# Carbothermal reduction temperature from coexistence readings

**What is held constant.** A graphite susceptor touches silica in a gas with CO partial pressure $p$. The reaction considered is

$$\mathrm{SiO_2(s)+3\,C(s)\rightleftharpoons SiC(s)+2\,CO(g)}.$$

The gas is ideal. The solids are pure bulk phases of unit activity, with Gibbs energies taken as independent of pressure. The standard enthalpy $\Delta H$ and entropy $\Delta S$ refer to one mole of reaction at $p_0$ = 1000 mbar. Both are taken as positive and constant over all temperatures used below. Write $x=\ln(p/p_0)$, with $p\le p_0$.

**Why one pressure fixes one temperature.** For three components (Si, C, O) in four phases, the phase rule leaves $3-4+2=1$ degree of freedom. The chemical potential of CO exceeds its standard value by $RTx$, and two moles form, so the reaction Gibbs energy is

$$\Delta G=\Delta H-T\Delta S+2RTx.$$

Other gas species, such as SiO or CO₂, do not enter this expression, because $p$ is the partial pressure of CO. The four phases coexist where $\Delta G=0$:

$$T_{\rm eq}=\frac{\Delta H}{\Delta S-2R\ln(p/p_0)}.\tag{1}$$

**Which side consumes the oxide.** Substituting (1) gives $\Delta G=\Delta H\,(1-T/T_{\rm eq})$. Above $T_{\rm eq}$ the reaction is driven toward carbide and CO, below it toward oxide and carbon. The denominator of (1) is the reaction entropy at the actual pressure. Diluting the CO raises that entropy and leaves the enthalpy unchanged, so lowering $p$ lowers the threshold:

$$\frac{dT_{\rm eq}}{dx}=\frac{2RT_{\rm eq}^2}{\Delta H}>0.$$

**The problem.** At four set CO pressures, the temperature is read at which a mixture of the three solids neither releases nor absorbs CO. The readings are made up for this exercise, so the inferred values belong to the model.

| $p_i$ (mbar) | $T_i$ (K) |
|---|---|
| 10 | 1459 |
| 30 | 1523 |
| 100 | 1609 |
| 300 | 1689 |

Each temperature has an independent error of zero mean and standard deviation $\sigma$ = 2 K. The pressures are taken as error-free for now. Find $\Delta H$, $\Delta S$ and the threshold $T_*$ of the susceptor at $p_*$ = 1 mbar, with their uncertainties.

**Why the reciprocal temperature is fitted.** By (1), $y=1/T_{\rm eq}=(\Delta S-2Rx)/\Delta H$ is linear in $x$. To first order a reading error gives $\delta y_i=-\delta T_i/T_i^2$, so the weights, which are the inverse variances of $y_i=1/T_i$, are $w_i=T_i^4/\sigma^2$. Define

$$W=\sum_i w_i,\qquad \bar x=\frac1W\sum_i w_ix_i,\qquad Q=\sum_i w_i(x_i-\bar x)^2.$$

Minimising $\chi^2=\sum_i w_i\,[y_i-a-b(x_i-\bar x)]^2$ gives

$$a=\frac1W\sum_i w_iy_i,\qquad b=\frac1Q\sum_i w_i(x_i-\bar x)\,y_i.$$

Comparison with (1) then yields

$$\Delta H=-\frac{2R}{b},\qquad \Delta S=a\,\Delta H+2R\bar x.\tag{2}$$

The readings give $\bar x$ = −2.625, $1/a$ = 1584.4 K and $b$ = −2.764 × 10⁻⁵ K⁻¹. The minimum is $\chi^2$ = 2.8, against an expectation of 2 for four readings and two parameters.

**How the errors pass through.** To first order the weights may be held fixed, and $a$ and $b$ are linear in the $y_i$. Their variances are therefore $1/W$ and $1/Q$. Their covariance is proportional to $\sum_i w_i(x_i-\bar x)$, which vanishes by the definition of $\bar x$. Differentiating (2),

$$\delta(\Delta H)=\frac{\Delta H^2}{2R}\,\delta b,\qquad \delta(\Delta S)=a\,\delta(\Delta H)+\Delta H\,\delta a.$$

The standard deviations and the correlation coefficient follow:

$$\sigma_H=\frac{\Delta H^2}{2R\sqrt Q},\qquad \sigma_S^2=a^2\sigma_H^2+\frac{\Delta H^2}{W},\qquad \rho=\frac{a\,\sigma_H}{\sigma_S}.$$

The result is $\Delta H$ = 601.5 ± 7.0 kJ/mol and $\Delta S$ = 336.0 ± 4.4 J/(mol K), with $\rho$ = 0.9985.

**Why the two error bars do not suffice.** With $x_*=\ln(p_*/p_0)$, the uncorrelated pair $a,b$ gives

$$T_*=\frac{1}{a+b(x_*-\bar x)},\qquad \sigma_*=T_*^2\sqrt{\frac1W+\frac{(x_*-\bar x)^2}{Q}}.$$

Hence **$T_*$ = 1334.1 ± 2.5 K at 1 mbar**. The second term under the root, which grows with the distance of the extrapolation, is the larger one here.

Treating $\Delta H$ and $\Delta S$ as independent in (1) would instead give

$$T_*\sqrt{\left(\frac{\sigma_H}{\Delta H}\right)^2+\left(\frac{\sigma_S}{\Delta S-2Rx_*}\right)^2},$$

which is 20 K, too large by a factor of 7.9. An error in the slope moves the numerator and the denominator of (1) in the same direction, and the two changes partly cancel.

**What the residuals cannot reveal.** Suppose the gauge reads $f$ times the true pressure. Every $x_i$ is then too high by $\ln f$, which leaves $a$, $b$, $\chi^2$ and $\Delta H$ unchanged. By (2), the corrected entropy is $\Delta S-2R\ln f$, and the threshold at a true pressure $p_*$ is

$$T_*'=\frac{\Delta H}{\Delta S-2R\ln f-2Rx_*}.$$

For an assumed $f$ = 1.1, the correction lowers the entropy by 1.6 J/(mol K) and raises the threshold by 4.7 K, more than $\sigma_*$. If the same gauge also sets the susceptor pressure, the true pressure is $p_*/f$ and the uncorrected $T_*$ applies.

**What this means for the susceptor.** Take $f=1$ and an operating temperature $T_{\rm op}$ = 1400 K. At 1 mbar, $\Delta G$ = -29.7 kJ/mol, so carbon is driven to consume the oxide. Solving (1) for the pressure gives

$$p_{\rm eq}=p_0\exp\!\left(\frac{\Delta S-\Delta H/T_{\rm op}}{2R}\right).$$

At fixed temperature, an error $\delta y$ of the fitted line shifts $x_{\rm eq}=\ln(p_{\rm eq}/p_0)$ by $-\delta y/b$. The relative uncertainty of $p_{\rm eq}$ is thus $|b|^{-1}\sqrt{1/W+(x_{\rm eq}-\bar x)^2/Q}$. The driving force for carbide formation vanishes when the CO pressure is raised to 3.58 mbar, a value uncertain by 3.8 %.

At which pressures and temperatures does carbon consume the oxide? It does so everywhere above the plotted curve, which is $T_{\rm eq}$ from (1) with the fitted $\Delta H$ and $\Delta S$ and $f=1$, shown with the four readings and extrapolated beyond them. The curve crosses $T_{\rm op}$ = 1400 K at $p_{\rm eq}$ = 3.58 mbar, so the susceptor at $p_*$ = 1 mbar lies on the carbide side, 66 K above its threshold.

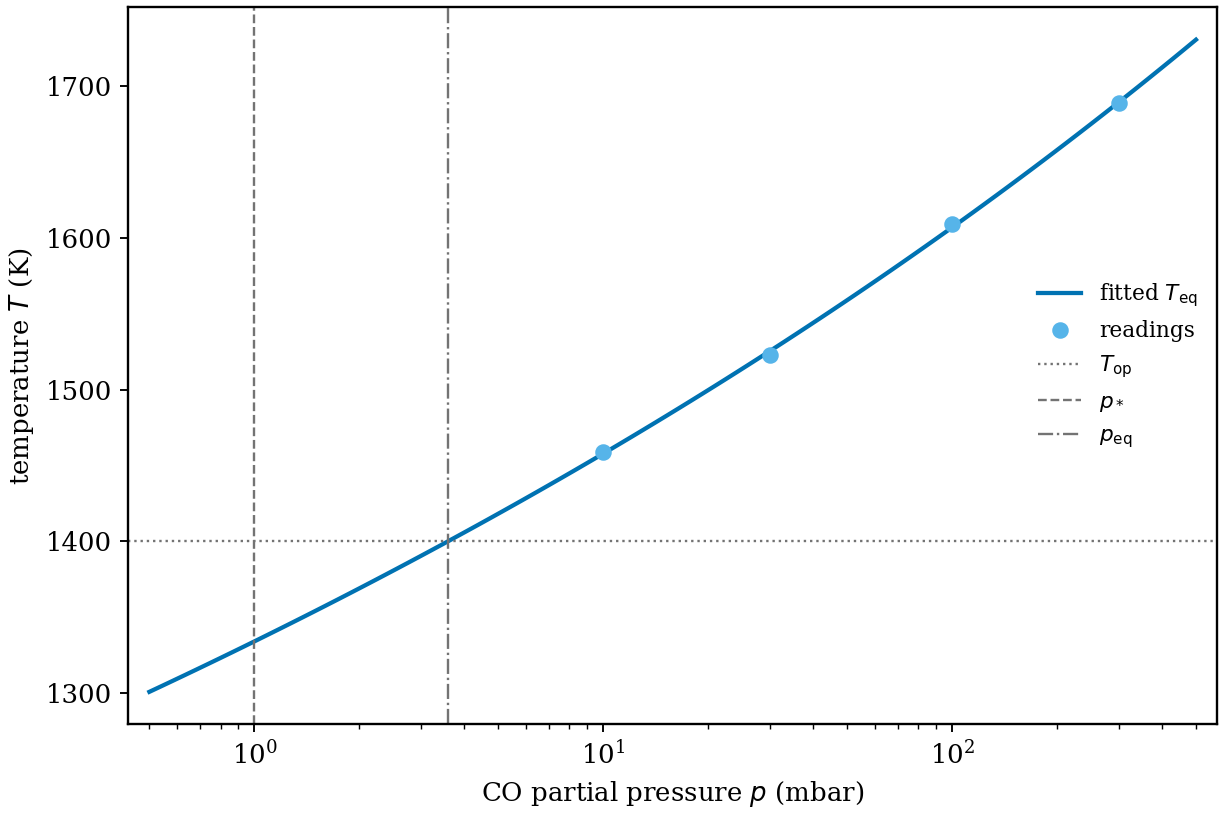

